# Where a cold hydrogen molecule absorbs 4.5 eV

Breaking H$_2$ from its lowest vibrational level costs 4.44 eV. A passing electron can supply this energy by lifting the molecule from its ground state X to the repulsive state b, on which the two atoms fly apart. The nuclei barely move during the excitation, so its probability depends on how well two nuclear waves overlap: $\chi_0$, the vibrational ground state on X, and $\psi_\varepsilon$, the wave on b after the molecule has gained the energy $\varepsilon$. Figure 1 shows at which bond lengths $R$ this overlap arises.

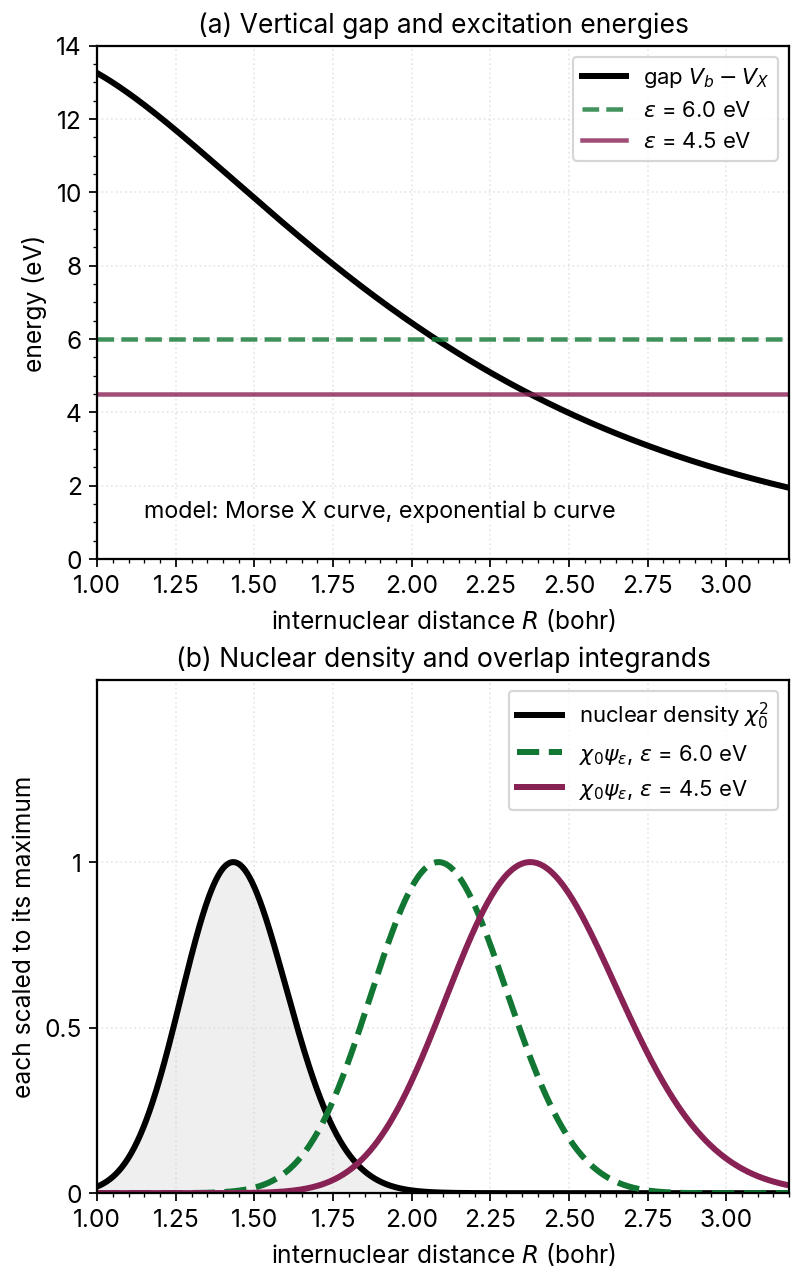

**Figure 1. Energy gap and nuclear overlap in H$_2$.** (a) Vertical gap $V_b-V_X$ between the potential curves (black), with two excitation energies $\varepsilon$ counted from the lowest vibrational level (horizontal lines). (b) Nuclear density $\chi_0^2$ (black, shaded) and the products $\chi_0\psi_\varepsilon$ whose integrals give the overlaps. Each curve is scaled to its own maximum, so heights cannot be compared between curves. The model curves use a bond length, bond energy, vibrational quantum and equilibrium gap from full configuration-interaction calculations.

## From bond lengths to energies

The shaded density in panel (b) shows where the nuclei are. Carrying its peak up to the black curve in panel (a) gives the typical price of an excitation, more than twice the bond energy. The width of the density translates in the same way. Its half-height points, near 1.24 and 1.64 bohr, correspond to gaps of about 11.8 and 8.8 eV. For a roughly Gaussian shape, this 3.0 eV spread means a standard deviation of $3.0/2.35\approx1.3$ eV, close to the 1.22 eV obtained from the full calculated potential curves.

The colored lines in panel (a) lie well below this range. Follow each to its crossing with the gap curve, then down to panel (b): the product of the same color peaks there. The reason is a competition between two exponentials. Around these peaks both waves are in classically forbidden regions, where a wave changes faster the further the potential lies above its energy. With increasing $R$, $\chi_0$ decays and $\psi_\varepsilon$ grows. If $E_0$ is the energy of the lowest vibrational level, the growth wins as long as

$$V_b-(E_0+\varepsilon)>V_X-E_0,\qquad\text{or}\qquad V_b-V_X>\varepsilon .$$

The product therefore turns over, to leading semiclassical order, where the gap equals $\varepsilon$. For 4.5 eV, this happens in a bond stretched by some 70% from its equilibrium length of 1.40 bohr.

## Two small factors

How rare is such a stretched bond? At the peak of the dark red curve, the black one has merged with the baseline. In the model, $\chi_0^2$ has dropped there to $7\times10^{-6}$ of its maximum, which is 2.4 per bohr, and it falls by a further factor of e about every 0.05 bohr. The probability of finding an even longer bond is thus roughly

$$2.4\times(7\times10^{-6})\times0.05\approx8\times10^{-7},$$

or about one in a million. Yet when the overlaps are computed from the full potential curves, with an electronic transition amplitude independent of $R$, only about $10^{-17}$ of the total excitation strength lies below 4.5 eV. This value is an order of magnitude at best, since it depends steeply on the 0.06 eV left over after the bond is paid for.

The missing factor comes from the other wave. At the crossing, the condition above becomes an equality: $\psi_\varepsilon$ lies as far below its potential as $\chi_0$ does. A molecule that happens to be stretched this far has the right gap, but with a total energy of only $E_0+\varepsilon$ the separating atoms have almost no amplitude at that distance. Direct dissociation by a 4.5 eV electron is suppressed twice, once by the rarity of the stretched bond and once by the faintness of the outgoing wave inside its own barrier.